\section*{Closed Sternheimer solution for a hydrogenic centre}

A static electric field deforms the electron cloud bound to a nucleus, and the polarisability is the moment induced per unit of applied field. In density functional perturbation theory (DFPT) this response follows from the first-order change of each occupied orbital, which obeys a linear inhomogeneous differential equation, the Sternheimer equation. We solve that equation in closed form for the ground state of a Coulomb centre, obtain the polarisability for every multipole order, and apply the result to a model 1s core pair with the nuclear charge of silicon.

\subsection*{Premises and conventions}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then measured in the Bohr radius $a_0$, energies in the hartree $E_h$, and electric fields in $E_h/(ea_0)$. The electron has charge $-1$. The derivation rests on four premises.
\begin{enumerate}
\item The nucleus is a point charge $Z>0$ fixed at the origin, and the electron obeys the nonrelativistic Schr\"odinger equation without spin-dependent terms.
\item The unperturbed electron occupies the 1s ground state.
\item The applied potential is static and consists of one axially symmetric multipole of integer order $l\ge 1$ and strength $F$.
\item The orbital and its energy are expanded as formal power series in $F$, whose coefficients define the response; convergence of the series is not assumed. Each term of the orbital is real and, together with its gradient, square integrable.
\end{enumerate}

The unperturbed Hamiltonian, normalised orbital and energy are
\begin{equation}
H_0=-\frac12\nabla^2-\frac{Z}{r},\qquad
\psi_0=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad
E_0=-\frac{Z^2}{2}.
\label{eq:ground}
\end{equation}
Indeed, differentiation gives $\nabla^2\psi_0=(Z^2-2Z/r)\psi_0$, so the Coulomb terms cancel and $H_0\psi_0=E_0\psi_0$.

Let $\theta$ be the angle from the $z$ axis and $P_l$ the Legendre polynomial of degree $l$. We write the applied electrostatic potential as $\phi=-Fr^lP_l(\cos\theta)$, which satisfies Laplace's equation. The potential energy of the electron is $-\phi$, that is,
\begin{equation}
V_1=F\,r^lP_l(\cos\theta).
\label{eq:pert}
\end{equation}
For $l=1$ this is $V_1=Fz$, and the field is uniform, of strength $F$ along $+z$. For $l=2$ the $z$ component of the field is $2Fz$, a pure gradient. Since $\phi$ vanishes at the origin, the nucleus adds nothing to the interaction energy.

For an electron number density $n$, we define the $2^l$-pole moment $Q_l$ and the polarisability $\alpha_l$ by
\begin{equation}
Q_l=-\int n\,r^lP_l(\cos\theta)\,d^3r,\qquad
Q_l=\alpha_lF+O(F^2).
\label{eq:moment}
\end{equation}
The minus sign is the electron charge, and $Q_1$ is the dipole moment along $z$. Equations \eqref{eq:pert} and \eqref{eq:moment} fix the normalisation of all the polarisabilities below.

Two kinds of integral are needed. The orthogonality of the Legendre polynomials gives, for $l\ge1$, the angular averages
\begin{equation}
\frac{1}{4\pi}\int P_l\,d\Omega=0,\qquad
\frac{1}{4\pi}\int P_l^2\,d\Omega=\frac{1}{2l+1}.
\label{eq:angular}
\end{equation}
Euler's integral $\int_0^\infty r^m e^{-br}\,dr=m!/b^{m+1}$, valid for $b>0$, gives the radial moments of the ground state for integer $k\ge0$:
\begin{equation}
\langle r^k\rangle=4Z^3\int_0^\infty r^{k+2}e^{-2Zr}\,dr
=\frac{(k+2)!}{2\,(2Z)^k}.
\label{eq:radial}
\end{equation}

\subsection*{The Sternheimer equation}

Write $\psi=\psi_0+\psi_1+\psi_2+\cdots$ and $E=E_0+E_1+E_2+\cdots$, where the term with index $k$ is proportional to $F^k$. The Schr\"odinger equation leaves the overall scale of $\psi$ free, and we fix it by requiring $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$. Inserting the series into $(H_0+V_1)\psi=E\psi$ and collecting the first and second powers of $F$ yields
\begin{equation}
(H_0-E_0)\psi_1=-(V_1-E_1)\psi_0,
\label{eq:first}
\end{equation}
\begin{equation}
(H_0-E_0)\psi_2=-(V_1-E_1)\psi_1+E_2\psi_0.
\label{eq:second}
\end{equation}
Multiply each equation by $\psi_0$ and integrate over space. Both left sides vanish, because $H_0$ is Hermitian and $(H_0-E_0)\psi_0=0$. The right sides then give
\begin{equation}
E_1=\langle\psi_0|V_1|\psi_0\rangle=0,\qquad
E_2=\langle\psi_0|V_1|\psi_1\rangle .
\label{eq:energies}
\end{equation}
Here $E_1$ is zero because $\psi_0$ is spherical and $P_l$ averages to zero. Equation \eqref{eq:first} therefore becomes the Sternheimer equation of our problem,
\begin{equation}
(H_0-E_0)\psi_1=-V_1\psi_0,\qquad \langle\psi_0|\psi_1\rangle=0.
\label{eq:stern}
\end{equation}
Its source is known from the ground state, so it can be solved without constructing any excited state.

The same function $\psi_1$ determines the induced moment. By orthogonality, $\langle\psi|\psi\rangle=1+O(F^2)$, so the first-order change of the density is $n_1=2\psi_0\psi_1$. The spherical density $\psi_0^2$ carries no moment with $l\ge1$. Inserting $n_1$ into Eq.~\eqref{eq:moment} and multiplying by $F$ gives $\alpha_lF^2=-2\langle\psi_0|V_1|\psi_1\rangle$, and comparison with Eq.~\eqref{eq:energies} shows that
\begin{equation}
E_2=-\frac12\,\alpha_lF^2 .
\label{eq:link}
\end{equation}
The induced moment and the second-order energy thus define the same polarisability.

\subsection*{Reduction to a radial equation}

Since $\psi_0$ has no zeros, we may write $\psi_1=f\psi_0$ without loss of generality. The function $f$ is the local fractional change of the orbital. The product rule gives
\begin{equation}
\nabla^2(f\psi_0)=\psi_0\nabla^2f+2\nabla f\cdot\nabla\psi_0+f\nabla^2\psi_0 .
\end{equation}
In $(H_0-E_0)(f\psi_0)$, the terms in which $f$ is not differentiated add up to $f(H_0-E_0)\psi_0=0$, which removes the Coulomb potential. In the cross term, $\nabla\psi_0=-Z\psi_0\hat{\mathbf r}$, with $\hat{\mathbf r}$ the radial unit vector. What remains is
\begin{equation}
(H_0-E_0)(f\psi_0)=\psi_0\left(-\frac12\nabla^2f+Z\frac{\partial f}{\partial r}\right).
\label{eq:factor}
\end{equation}

The angular part of the Laplacian acts on $P_l(\cos\theta)$ as multiplication by $-l(l+1)/r^2$, and the radial derivative leaves the angular dependence unchanged. We therefore give $f$ the angular form of the source, $f=g(r)P_l(\cos\theta)$. Substituting in Eq.~\eqref{eq:stern} and cancelling the common factor $\psi_0P_l$ leaves an ordinary differential equation,
\begin{equation}
\mathcal{L}g\equiv-\frac12\left[g''+\frac{2}{r}g'-\frac{l(l+1)}{r^2}g\right]+Zg'=-Fr^l ,
\label{eq:ode}
\end{equation}
where primes denote derivatives with respect to $r$.

\subsection*{The closed solution}

The operator $\mathcal{L}$ turns a power of $r$ into two lower powers:
\begin{equation}
\mathcal{L}r^k=Zk\,r^{k-1}-\frac12\left[k(k+1)-l(l+1)\right]r^{k-2}.
\label{eq:power}
\end{equation}
The first term reproduces the power $r^l$ of the source when $k=l+1$. That choice also leaves a term in $r^{l-1}$, which can be cancelled by adding a multiple of $r^l$. For $k=l$ the square bracket vanishes, so no further power is generated and the sequence ends:
\begin{equation}
\mathcal{L}r^{l+1}=Z(l+1)\,r^l-(l+1)\,r^{l-1},\qquad
\mathcal{L}r^l=Zl\,r^{l-1}.
\end{equation}
Put $g=Ar^{l+1}+Br^l$ in Eq.~\eqref{eq:ode}. Matching the coefficients of $r^l$ and $r^{l-1}$ gives
\begin{equation}
Z(l+1)A=-F,\qquad ZlB-(l+1)A=0 .
\end{equation}
Hence $A=-F/[(l+1)Z]$ and $B=-F/(lZ^2)$, where the division by $l$ uses the premise $l\ge1$. The first-order orbital is
\begin{equation}
\psi_1=-F\left[\frac{r^l}{lZ^2}+\frac{r^{l+1}}{(l+1)Z}\right]P_l(\cos\theta)\,\psi_0 .
\label{eq:psi1}
\end{equation}

This function meets all the conditions imposed. It is finite at the origin and decays as a polynomial times $e^{-Zr}$, so it and its gradient are square integrable. It is orthogonal to $\psi_0$ by Eq.~\eqref{eq:angular}. It is also unique: the difference of two admissible solutions is annihilated by $H_0-E_0$, and since the 1s orbital is nondegenerate, that difference is a multiple of $\psi_0$. Orthogonality to $\psi_0$ forces the multiple to be zero.

For a uniform field, $l=1$, the solution reads
\begin{equation}
\psi_1=-F\left(\frac{r}{Z^2}+\frac{r^2}{2Z}\right)\cos\theta\;\psi_0 .
\label{eq:dipole}
\end{equation}
With $F>0$, the density change $2\psi_0\psi_1$ is negative for $z>0$ and positive for $z<0$, and its integral is zero. The electron cloud thus moves against the field while its total charge is conserved.

The size of this correction is measured by its norm. Equation \eqref{eq:radial} gives $\langle r^2\rangle=3/Z^2$, $\langle r^3\rangle=15/(2Z^3)$ and $\langle r^4\rangle=45/(2Z^4)$. Squaring Eq.~\eqref{eq:dipole} and using the angular average $1/3$ of $\cos^2\theta$, we find
\begin{equation}
\langle\psi_1|\psi_1\rangle=\frac{F^2}{3}\left[\frac{\langle r^2\rangle}{Z^4}+\frac{\langle r^3\rangle}{Z^3}+\frac{\langle r^4\rangle}{4Z^2}\right]=\frac{43}{8}\,\frac{F^2}{Z^6}.
\label{eq:norm}
\end{equation}
The first-order change is therefore small compared with $\psi_0$ in norm when $|F|\ll Z^3$.

\subsection*{The multipole polarisabilities}

Insert Eq.~\eqref{eq:psi1} into $\alpha_l=-2\langle\psi_0|V_1|\psi_1\rangle/F^2$. The angular integration supplies the factor $1/(2l+1)$, and the radial integration supplies two ground-state moments:
\begin{equation}
\alpha_l=\frac{2}{2l+1}\left[\frac{\langle r^{2l}\rangle}{lZ^2}+\frac{\langle r^{2l+1}\rangle}{(l+1)Z}\right].
\label{eq:alphamom}
\end{equation}
By Eq.~\eqref{eq:radial}, these moments are
\begin{equation}
\langle r^{2l}\rangle=\frac{(2l+2)!}{2^{2l+1}Z^{2l}},\qquad
\langle r^{2l+1}\rangle=\frac{2l+3}{2Z}\,\langle r^{2l}\rangle .
\end{equation}
Taking out the common factor gives
\begin{equation}
\alpha_l=\frac{(2l+2)!}{(2l+1)\,2^{2l}Z^{2l+2}}\left[\frac1l+\frac{2l+3}{2(l+1)}\right].
\end{equation}
Over a common denominator, the bracket becomes
\begin{equation}
\frac1l+\frac{2l+3}{2(l+1)}=\frac{2l^2+5l+2}{2l(l+1)}=\frac{(2l+1)(l+2)}{2l(l+1)} .
\end{equation}
The factor $2l+1$ cancels, and $(2l+2)!=2(l+1)\,(2l+1)!$ cancels the factor $2(l+1)$. The polarisability of one electron, in atomic units, is
\begin{equation}
\alpha_l=\frac{(2l+1)!\,(l+2)}{l\;2^{2l}\,Z^{2l+2}} .
\label{eq:alpha}
\end{equation}
The dipole and quadrupole cases are
\begin{equation}
\alpha_1=\frac{9}{2Z^4},\qquad \alpha_2=\frac{15}{Z^6},
\label{eq:cases}
\end{equation}
which reduce to $9/2$ and $15$ at $Z=1$.

The largest contribution to each polarisability comes from well outside the peak of the 1s radial density at $Zr=1$. The figure compares that density with the radial integrand of Eq.~\eqref{eq:alphamom} for $l=1$, $2$ and $3$, each plotted against $Zr$ and normalised to unit area, so that the curves hold for every $Z$. The maximum of the integrand lies between $Zr=l+1$ and $Zr=l+2$, so the higher multipoles probe ever more distant parts of the tail of the orbital.

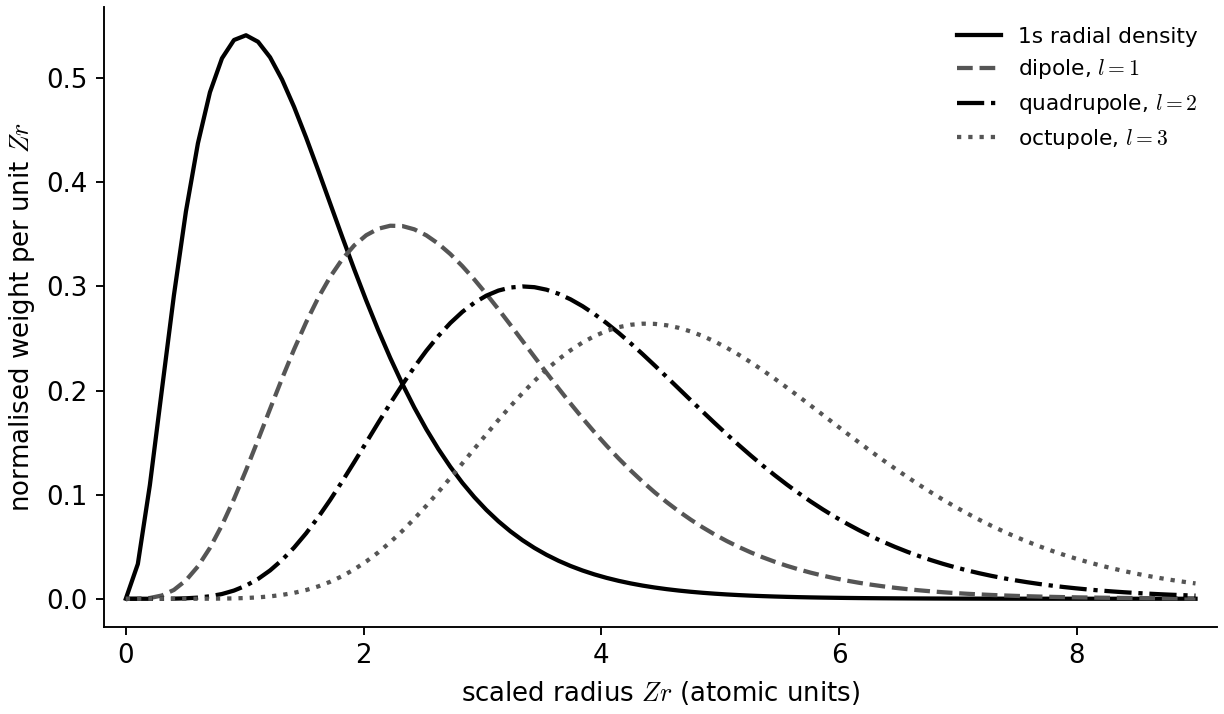

The power of $Z$ can be confirmed by scaling. In the variable $\rho=Zr$, the operator $H_0$ is $Z^2$ times a Hamiltonian independent of $Z$, while $V_1=FZ^{-l}\rho^lP_l$. The perturbation thus enters through the ratio $F/Z^{l+2}$. The second-order energy is proportional to $Z^2(F/Z^{l+2})^2=F^2/Z^{2l+2}$, in agreement with Eq.~\eqref{eq:alpha}.

The sign and the dipole coefficient can be confirmed by a second route. Equations \eqref{eq:energies} and \eqref{eq:stern} imply $E_2=-\langle\psi_1|H_0-E_0|\psi_1\rangle$. The right side of Eq.~\eqref{eq:factor} equals $-\nabla\cdot(\psi_0^2\nabla f)/(2\psi_0)$. Integrating by parts, with the surface term removed by the exponential decay of $\psi_0$, we obtain
\begin{equation}
\alpha_l=\frac{1}{F^2}\int\psi_0^2\,|\nabla f|^2\,d^3r ,
\label{eq:gradient}
\end{equation}
which is positive. For $l=1$, the radial and angular components of the gradient contribute
\begin{equation}
\alpha_1=\frac{\langle(1+Zr)^2\rangle}{3Z^4}+\frac{2\langle(1+Zr/2)^2\rangle}{3Z^4}
=\frac{1}{Z^4}\left(\frac73+\frac{13}{6}\right)=\frac{9}{2Z^4},
\end{equation}
where $\langle r\rangle=3/(2Z)$ and the angular average $2/3$ of $\sin^2\theta$ have been used.

\subsection*{The unscreened 1s core pair}

We add two premises to describe a core. Two electrons of opposite spin occupy the 1s orbital, and no other orbital is occupied. The pair is unscreened: the interaction between the electrons is omitted, both in the ground state and in the response, so each electron feels the full nuclear charge $Z$.

In DFPT with a local potential, the orbital obeys Eq.~\eqref{eq:first} with $H_0$ replaced by the Kohn--Sham Hamiltonian $H_{\mathrm{KS}}$ and $E_0$ by its eigenvalue $\epsilon_0$. The perturbation is $V_1$ plus the first-order change $V_{\mathrm{Hxc},1}$ of the Hartree and exchange-correlation potentials. Subtracting the first-order eigenvalue amounts to projecting out the occupied orbital, so that
\begin{equation}
(H_{\mathrm{KS}}-\epsilon_0)\psi_1=-\bigl(1-|\psi_0\rangle\langle\psi_0|\bigr)\bigl(V_1+V_{\mathrm{Hxc},1}\bigr)\psi_0 .
\label{eq:dfpt}
\end{equation}
For the unscreened pair, $H_{\mathrm{KS}}=H_0$, $\epsilon_0=E_0$ and $V_{\mathrm{Hxc},1}=0$. The projector leaves $V_1\psi_0$ unchanged because $E_1=0$. Equation \eqref{eq:dfpt} then coincides with Eq.~\eqref{eq:stern}, and Eq.~\eqref{eq:psi1} solves it with no self-consistent iteration.

Double occupation makes the density change $n_1=4\psi_0\psi_1$. The moment in Eq.~\eqref{eq:moment} is linear in the density, so each polarisability doubles:
\begin{equation}
\alpha_l^{\mathrm{pair}}=2\alpha_l,\qquad
\alpha_1^{\mathrm{pair}}=\frac{9}{Z^4},\qquad
\alpha_2^{\mathrm{pair}}=\frac{30}{Z^6}.
\label{eq:pair}
\end{equation}

To convert the dipole result to SI units, divide the atomic unit of dipole moment, $ea_0$, by that of field. This gives $e^2a_0^2/E_h=4\pi\varepsilon_0a_0^3$, so that
\begin{equation}
\alpha_{\mathrm{SI}}=4\pi\varepsilon_0a_0^3\,\alpha_1^{\mathrm{pair}} .
\label{eq:si}
\end{equation}
Now consider a model solid containing $N$ independent pairs per unit volume, each assumed to feel the macroscopic field $\mathcal{E}$. Its polarisation is $N\alpha_{\mathrm{SI}}\mathcal{E}$. Dividing by $\varepsilon_0\mathcal{E}$ gives the contribution of the pairs to the relative permittivity,
\begin{equation}
\chi_{1s}=\frac{N\alpha_{\mathrm{SI}}}{\varepsilon_0}=\frac{36\pi Na_0^3}{Z^4}.
\label{eq:chi}
\end{equation}

\subsection*{Numerical illustration: a silicon-like core}

Take the nuclear charge of silicon, $Z=14$, an assumed model density $N=5.0 \times 10^{22}\,\mathrm{cm^{-3}}$, and an applied field $\mathcal{E}=1.0 \times 10^{6}\,\mathrm{V/cm}$. Equation \eqref{eq:pair} gives, in atomic units,
\begin{equation}
\alpha_1^{\mathrm{pair}}=2.34 \times 10^{-4},\qquad
\alpha_2^{\mathrm{pair}}=3.98 \times 10^{-6} .
\end{equation}
By Eq.~\eqref{eq:si}, the dipole value corresponds to $\alpha_{\mathrm{SI}}=3.86 \times 10^{-45}\,\mathrm{C\,m^2/V}$, or to a polarisability volume $\alpha_{\mathrm{SI}}/(4\pi\varepsilon_0)=3.47 \times 10^{-29}\,\mathrm{cm^3}$.

The atomic unit of field is $5.14 \times 10^{9}\,\mathrm{V/cm}$, so the applied field corresponds to $F=1.94 \times 10^{-4}$. Equation \eqref{eq:norm} then gives $\langle\psi_1|\psi_1\rangle^{1/2}=1.64 \times 10^{-7}$, so the first-order change of the orbital is less than one part in a million in norm. The centroid of each electron moves against the field by $\alpha_1Fa_0=1.21 \times 10^{-18}\,\mathrm{m}$, and the second-order energy of the pair is $-\frac12\alpha_{\mathrm{SI}}\mathcal{E}^2=-1.21 \times 10^{-10}\,\mathrm{eV}$.

Finally, Eq.~\eqref{eq:chi} gives the contribution of the unscreened 1s pairs to the relative permittivity of this model solid:
\begin{equation}
\chi_{1s}=2.18 \times 10^{-5} .
\end{equation}